# Loss of gate coupling through control-gate depletion

A positive bias on an n-type control gate drives electrons away from the gate surface that faces the floating gate. The resulting layer of uncovered donors takes up part of the bias, so the floating-gate potential rises less than in proportion to that bias.

## Premises and conventions

SI units are used, $q>0$ is the elementary charge, and permittivities include the factor $\varepsilon_0$. The cell is static and obeys five premises.

- **P1. Electrodes.** The floating gate is a conductor at a single potential. Besides the control gate it faces other electrodes, such as channel, source and drain, which are grounded conductors. Its capacitances to them are independent of bias and add up to $C_0>0$.
- **P2. Neutrality.** The floating gate carries no net charge, and no charge crosses the dielectrics.
- **P3. Interpoly dielectric.** The insulator between control gate and floating gate is a planar layer of area $A$, thickness $t_d$ and permittivity $\varepsilon_d$, with no charge inside it or trapped at its interfaces. The field in this layer and in the control gate is one-dimensional and normal to the layer.
- **P4. Control gate.** The control gate is an n-type semiconductor of permittivity $\varepsilon_s$ with a uniform density $N$ of ionised donors.
- **P5. Depletion approximation.** A layer of width $W\ge 0$ next to the dielectric contains no mobile carriers. The rest of the control gate is neutral and free of field, and the gate is thicker than $W$.

The interpoly capacitance, the total capacitance of the floating gate and the gate coupling ratio are

$$C_{PP}=\frac{\varepsilon_d A}{t_d},\qquad C_T=C_{PP}+C_0,\qquad a_G=\frac{C_{PP}}{C_T}.$$

All three are constants of the geometry and contain no contribution from the depletion layer. The series combination of $C_{PP}$ and $C_0=C_T-C_{PP}$ is

$$C_s=\left(\frac1{C_{PP}}+\frac1{C_0}\right)^{-1}=a_GC_0=(1-a_G)\,C_{PP}.$$

Potentials are counted from the flat-band state, in which the floating gate is neutral and the field in the interpoly dielectric vanishes. If this state occurs at the applied gate voltage $V_{FB}$, the flat-band-corrected bias for an applied voltage $V_{CG}$ is $V=V_{CG}-V_{FB}$. Likewise, $V_{FG}$ is the change of the floating-gate potential from its flat-band value. Contact potentials are taken as independent of bias, so they cancel in these differences. The bias range is $V\ge0$.

## Statement

**Floating-gate potential.** Under P1–P5,

$$V_{FG}=a_GV_*\left[\sqrt{1+2\frac{V}{V_*}}-1\right],\qquad V_*=\frac{q\varepsilon_sNA^2}{C_s^2}. \tag{1}$$

**Coupling ratios.** With the abbreviation $s=\sqrt{1+2(V/V_*)}$, the secant coupling ratio and the differential coupling ratio are

$$a_{\rm sec}\equiv\frac{V_{FG}}{V}=\frac{2a_G}{1+s},\qquad a_{\rm diff}\equiv\frac{dV_{FG}}{dV}=\frac{a_G}{s}. \tag{2}$$

For $V>0$ they satisfy $a_{\rm diff}<a_{\rm sec}<a_G$. Both tend to $a_G$ as $V/V_*\to0$.

**Bias penalty.** The bias that produces a prescribed potential $V_{FG}\ge 0$ is

$$V=\frac{V_{FG}}{a_G}+\frac{(C_0V_{FG})^2}{2q\varepsilon_sNA^2}. \tag{3}$$

**Mobile carriers.** Let P5 be replaced by Boltzmann distributions of electrons and holes at temperature $T$. As long as the hole density at the gate surface does not exceed the electron density in the gate interior, the floating-gate potential lies at or below the value (1), by less than $a_Gk_BT/q$.

## Proof of the floating-gate potential

### Step 1. Voltage across the interpoly dielectric

Let $Q$ be the space charge in the control gate next to the dielectric. Apply Gauss's law to a box of cross-section $A$ with one face in the field-free interior of the gate and the other in the dielectric. By P3 the box encloses the charge $Q$ and no flux leaves through its sides. The field in the dielectric is therefore uniform, points toward the floating gate for $Q>0$, and equals

$$E_d=\frac{Q}{\varepsilon_dA}.$$

The voltage across the dielectric is $E_dt_d=Q/C_{PP}$.

The interior of the control gate follows the contact and has the potential $V$. Let $\psi$ be the potential drop from the interior to the gate surface, so that the surface has the potential

$$U=V-\psi. \tag{4}$$

The dielectric lies between this surface and the floating gate. Hence

$$U-V_{FG}=\frac{Q}{C_{PP}}. \tag{5}$$

### Step 2. Charge balance of the floating gate

The field lines that leave the control gate end on the floating gate, whose facing surface thus carries $-Q$. In the flat-band state $Q=0$, and by P2 the charges on the remaining surfaces of the floating gate then add up to zero. Raising the floating gate by $V_{FG}$ while the other electrodes stay grounded adds $C_0V_{FG}$ to these surfaces, by P1. Neutrality requires

$$-Q+C_0V_{FG}=0. \tag{6}$$

The capacitors $C_{PP}$ and $C_0$ therefore hold the same charge, which is the condition for a series connection. Inserting $V_{FG}=Q/C_0$ into (5) gives

$$U=\frac{Q}{C_{PP}}+\frac{Q}{C_0}=\frac{Q}{C_s}.$$

Since $C_s/C_0=a_G$, the charge and the floating-gate potential are

$$Q=C_sU,\qquad V_{FG}=a_GU. \tag{7}$$

The ratio $a_G$ thus links the floating gate to the *surface* of the control gate. For a perfectly conducting gate $\psi=0$, and (7) reduces to $V_{FG}=a_GV$. The first two steps make no use of the way $Q$ is distributed in depth.

### Step 3. Potential drop in the depletion layer

Let $x$ run from the interface with the dielectric, at $x=0$, into the control gate, and let $\varphi(x)$ be the potential relative to the neutral interior. By P4 and P5 the charge density is $qN$ for $0<x<W$, so Poisson's equation reads

$$\frac{d^2\varphi}{dx^2}=-\frac{qN}{\varepsilon_s}.$$

The plane $x=W$ carries no sheet charge, so potential and field join continuously to those of the interior: $\varphi(W)=0$ and $\varphi'(W)=0$. Two integrations give

$$\varphi'(x)=\frac{qN}{\varepsilon_s}(W-x),\qquad \varphi(x)=-\frac{qN}{2\varepsilon_s}(W-x)^2.$$

The drop is $\psi=-\varphi(0)$, and the charge of the layer is $Q=qNAW$. Eliminating $W$ yields

$$\psi=\frac{qNW^2}{2\varepsilon_s}=\frac{Q^2}{2q\varepsilon_sNA^2}. \tag{8}$$

The drop is quadratic in the charge because the surface field and the width of the layer each grow in proportion to $Q$.

### Step 4. Division of the bias

Insert $Q=C_sU$ from (7) into (8). The constants combine into the voltage $V_*$ defined in (1):

$$\psi=\frac{C_s^2U^2}{2q\varepsilon_sNA^2}=\frac{U^2}{2V_*}. \tag{9}$$

Equation (4), written as $V=U+\psi$, then becomes an equation for the single unknown $U$:

$$V=U+\frac{U^2}{2V_*}. \tag{10}$$

### Step 5. Choice of the root

Multiply (10) by $2/V_*$ and add 1 to both sides to complete the square:

$$\left(1+\frac{U}{V_*}\right)^2=1+2\frac{V}{V_*}=s^2.$$

The two roots are $U=V_*(\pm s-1)$. The lower sign gives $U<0$, hence $Q<0$ by (7) and $W<0$, which contradicts P5. The upper sign gives $U\ge0$ for $V\ge0$, with $U=0$ at flat band. The solution is therefore unique:

$$U=V_*(s-1),\qquad \psi=\frac{V_*}{2}(s-1)^2,\qquad W=\frac{C_sV_*}{qNA}(s-1). \tag{11}$$

Multiplying $U$ by $a_G$, as (7) prescribes, gives (1). ∎

## Consequences

### Secant and differential coupling

The definition of $s$ gives $V=\tfrac12V_*(s-1)(s+1)$. Dividing $V_{FG}=a_GV_*(s-1)$ by this expression yields the first formula of (2). Differentiating $s^2=1+2(V/V_*)$ gives $ds/dV=1/(sV_*)$, and so $dV_{FG}/dV=a_G/s$, which is the second. For $V>0$ one has $s>1$ and thus $s>(1+s)/2>1$. This proves the order of the three ratios, and $s\to1$ gives their common limit.

The fractional losses of coupling are

$$1-\frac{a_{\rm sec}}{a_G}=\frac{s-1}{s+1},\qquad 1-\frac{a_{\rm diff}}{a_G}=\frac{s-1}{s}.$$

The second is $(s+1)/s$ times the first. A small signal superposed on the bias therefore suffers a fractional loss between one and two times that of the bias itself, and the factor tends to two near flat band.

### The depletion layer as a capacitor

Differentiating (8) gives $d\psi/dQ=W/(\varepsilon_sA)$, so the layer has the differential capacitance $C_D=\varepsilon_sA/W$. With $W$ from (11),

$$\frac{C_s}{C_D}=\frac{C_s^2V_*}{q\varepsilon_sNA^2}(s-1)=s-1.$$

The ratios (2) can then be written as

$$a_{\rm diff}=\frac{a_G}{1+C_s/C_D},\qquad a_{\rm sec}=\frac{a_G}{1+C_s/(2C_D)}. \tag{12}$$

The first is the division ratio of three capacitors $C_D$, $C_{PP}$ and $C_0$ in series, with the output taken across $C_0$. The second is the same ratio with $2C_D$ in place of $C_D$. The factor two follows from (8), according to which the ratio of total charge to total drop is $Q/\psi=2\varepsilon_sA/W$.

### Bounds on the lost potential

By (4) and (7), the floating gate falls short of the potential it would have under a perfectly conducting gate by

$$\Delta V_{FG}=a_GV-V_{FG}=a_G\psi.$$

The voltage between the floating gate and each grounded electrode, including the voltage across the tunnel dielectric, is lowered by this amount.

For $V>0$, equation (10) gives $0<U<V$, so (9) implies $\psi<V^2/(2V_*)$. This upper bound in turn gives

$$U^2=(V-\psi)^2>V^2-2\psi V>V^2-\frac{V^3}{V_*}.$$

Using (9) once more yields a lower bound, and together

$$\frac{a_GV^2}{2V_*}\left(1-\frac{V}{V_*}\right)<\Delta V_{FG}<\frac{a_GV^2}{2V_*}. \tag{13}$$

The bounds differ by the fraction $V/V_*$ of the upper one. For $V\ll V_*$ the loss is thus quadratic in the bias and inversely proportional to the donor density.

### Bias penalty

Put $U=V_{FG}/a_G$ into (10). The quadratic term becomes $V_{FG}^2/(2a_G^2V_*)$. Because $C_s=a_GC_0$,

$$a_G^2V_*=\frac{q\varepsilon_sNA^2}{C_0^2},$$

and (3) follows. Its second term is the extra bias that depletion demands, and it does not contain $C_{PP}$. The reason is (6): a prescribed $V_{FG}$ fixes the charge $Q=C_0V_{FG}$, and by (8) that charge fixes the drop in the gate. Thinning the interpoly dielectric at fixed $A$ and $C_0$ lowers the first term of (3) and leaves the second unchanged.

### Donor density for a prescribed loss

With $C_s=(1-a_G)\varepsilon_dA/t_d$ the characteristic voltage takes the form

$$V_*=\frac{q\varepsilon_sNt_d^2}{(1-a_G)^2\varepsilon_d^2}, \tag{14}$$

which is independent of the area at fixed $a_G$ and $t_d$.

Suppose that the fractional loss $1-a_{\rm sec}/a_G=\psi/V$ must not exceed a number $\eta$, with $0<\eta<1$, at a given bias $V>0$. The loss equals $(s-1)/(s+1)$, which increases with $s$, and $s$ decreases as $N$ grows. The requirement therefore sets a lower limit on $N$. At that limit $\psi=\eta V$ and $U=(1-\eta)V$, so (9) gives $V_*=(1-\eta)^2V/(2\eta)$. Solving the definition of $V_*$ for the density gives

$$N\ge N_{\min}=\frac{(1-\eta)^2}{2\eta}\,\frac{C_s^2V}{q\varepsilon_sA^2}. \tag{15}$$

## Proof of the bound for mobile carriers

Keep P1–P4 and replace P5 by the following premise.

- **P5′.** The control gate fills the half-space $x>0$. Its electrons and holes obey Boltzmann statistics at temperature $T$ and are in equilibrium with the gate contact. In the neutral interior their densities $n_0$ and $p_0$ satisfy $n_0-p_0=N$ and $n_0p_0=n_i^2$, where $n_i$ is the intrinsic density.

Define the thermal voltage $\psi_t=k_BT/q$, the reduced band bending $u(x)=-\varphi(x)/\psi_t$ and the ratio $r=p_0/N$. The local carrier densities are $n_0e^{-u}$ and $p_0e^{u}$, so the charge density is

$$\rho=q\left(N-n_0e^{-u}+p_0e^{u}\right)=qN\left(1-e^{-u}+2r\sinh u\right).$$

This equals $qN\,dF/du$ for the function

$$F(u)=u-1+e^{-u}+2r(\cosh u-1).$$

Since $F(0)=0$ and $dF/du$ has the sign of $u$, the function $F$ is positive for $u\ne0$.

Poisson's equation becomes $\varepsilon_s\psi_tu''=qN\,dF/du$, where primes denote derivatives with respect to $x$. Multiply it by $u'$ and integrate from $x$ to the interior, where $u$ and $u'$ vanish:

$$\tfrac12\varepsilon_s\psi_t\,u'^2=qNF(u).$$

The slope cannot vanish where $u\neq0$, so $u$ runs monotonically from its surface value $u_s=\psi/\psi_t$ to zero. The space charge $Q=-\varepsilon_sA\psi_tu'(0)$ therefore has the sign of $u_s$, and its square is

$$Q^2=2q\varepsilon_sNA^2\,\psi_tF(u_s).$$

Equations (4) and (7) still hold, since their proof did not use the depth profile of the charge. With $Q=C_sU$ they give, for $u_s\ge0$,

$$\frac{U^2}{2V_*}=\psi_tF(u_s),\qquad V=\psi_tu_s+\sqrt{2V_*\psi_tF(u_s)}. \tag{16}$$

A negative $u_s$ would make both $\psi$ and $U$ negative and so belongs to $V<0$. The bias in (16) increases strictly with $u_s$, so each $V\ge0$ determines one value $u_s\ge0$.

To compare (16) with (10), write $\psi=\psi_tF(u_s)+\psi_tg$ with $g=u_s-F(u_s)$. Then $V=U+\psi$ reads

$$V-\psi_tg=U+\frac{U^2}{2V_*}. \tag{17}$$

This is (10) with $V$ replaced by $V-\psi_tg$. The floating-gate potential under P5′ is consequently formula (1) evaluated at that shifted bias.

The identity $2(\cosh u-1)=(e^u-1)(1-e^{-u})$ factorises the shift:

$$g=\left(1-e^{-u_s}\right)\left[1-r\left(e^{u_s}-1\right)\right].$$

The first factor lies in the interval $[0,1)$. The second lies in $[0,1]$ as long as $r(e^{u_s}-1)\le1$. This condition is equivalent to $p_0e^{u_s}\le n_0$, which says that the surface hole density does not exceed the interior electron density. Equality defines the onset of strong inversion. There $g=0$ and $F(u_s)=u_s$, so by (16) the onset occurs at the drop and bias

$$\psi_i=\psi_t\ln\frac{n_0}{p_0},\qquad V_i=\psi_i+\sqrt{2V_*\psi_i}. \tag{18}$$

For $0\le V\le V_i$ it follows that $0\le g<1$. By (2), the slope of (1) is positive and at most $a_G$. The mean value theorem then bounds the difference between (1) and the potential $V_{FG}^{B}$ obtained with Boltzmann carriers:

$$0\le V_{FG}-V_{FG}^{B}\le a_G\psi_tg<a_G\frac{k_BT}{q}. \tag{19}$$

This proves the last part of the statement. ∎

## Numerical illustration: an underdoped control gate

Take a control gate with 5 × 10¹⁸ active donors per cm³, at a flat-band-corrected bias of 12 V and a temperature of 300 K. The following parameters are assumed, and the results are those of the model cell they define:

- a gate of relative permittivity 12, thickness 100 nm and intrinsic density 10¹⁰ cm⁻³;
- an interpoly dielectric of relative permittivity 4 and thickness 15 nm, covering a square of side 200 nm;
- a geometric coupling ratio $a_G$ of 0.6.

The capacitances are $C_{PP}$ = 0.0944 fF, $C_0$ = 0.0630 fF and $C_s$ = 0.0378 fF. They give $V_*$ = 95.4 V and $s$ = 1.119. Equations (1), (2) and (11) then yield the following values.

| Quantity | Perfectly conducting gate | Depleted gate |
|---|---|---|
| Drop in the control gate, $\psi$ (V) | 0 | 0.672 |
| Voltage across the interpoly dielectric (V) | 4.800 | 4.531 |
| Floating-gate potential, $V_{FG}$ (V) | 7.200 | 6.797 |
| Secant coupling ratio | 0.600 | 0.566 |
| Differential coupling ratio | 0.600 | 0.536 |

In each column the three voltages add up to the bias. The depletion layer is 13.4 nm wide, which is less than the gate thickness, as P5 requires. The floating gate loses 0.403 V, between the bounds of 0.396 V and 0.453 V given by (13). The secant coupling is reduced by 5.60 % and the differential coupling by 10.6 %.

By (18), strong inversion sets in at a drop of 1.04 V, reached at a bias of 15.1 V. The chosen bias is lower, so (19) applies and limits the effect of mobile carriers on $V_{FG}$ to 15.5 mV. Solving (16) numerically gives $V_{FG}^{B}$ = 6.783 V, which is 13.9 mV below the value from (1). This difference is less than a twentieth of the depletion loss.

To bring the floating gate back to 7.20 V, equation (3) demands an extra bias of 0.755 V, for a total of 12.75 V, still below $V_i$. To hold the loss of secant coupling to 1 % at the original bias instead, equation (15) demands at least 3.08 × 10¹⁹ active donors per cm³.

Compared with the ratio $a_G$ = 0.6 of a perfectly conducting gate, both coupling ratios (2) of the depleted gate are lower, as the plot against the donor density shows for the same geometry at $V$ = 12 V. Both approach $a_G$ as $N$ grows, and the differential ratio loses nearly twice as much as the secant ratio throughout. The vertical lines mark the model cell, with a secant loss of 5.60 %, and the density $N_{\min}$ at which this loss has fallen to 1 %.

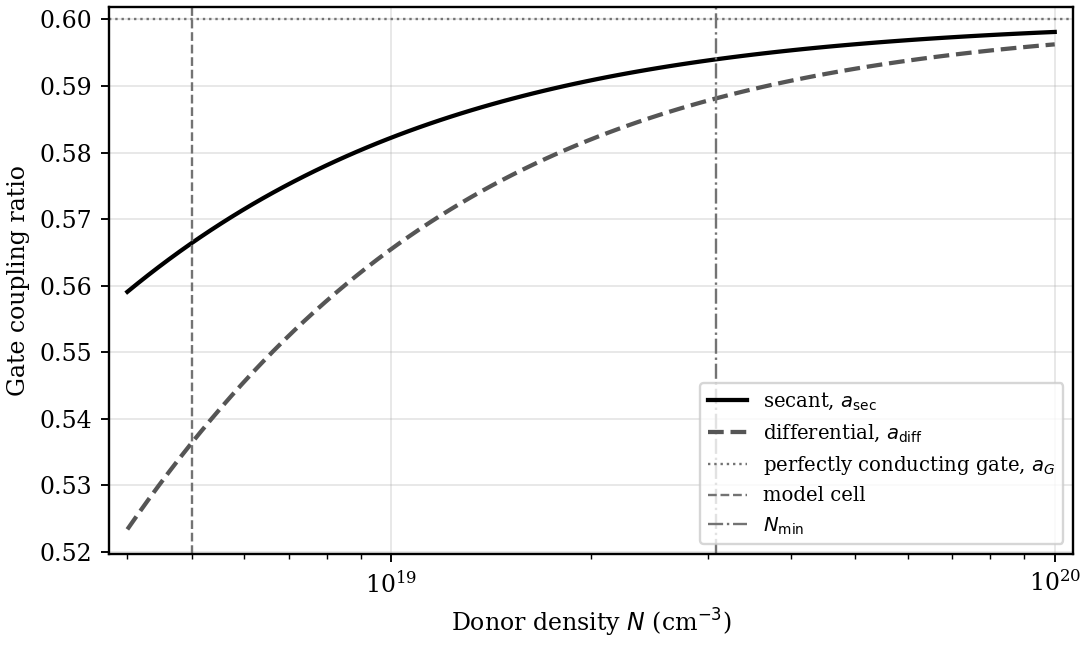

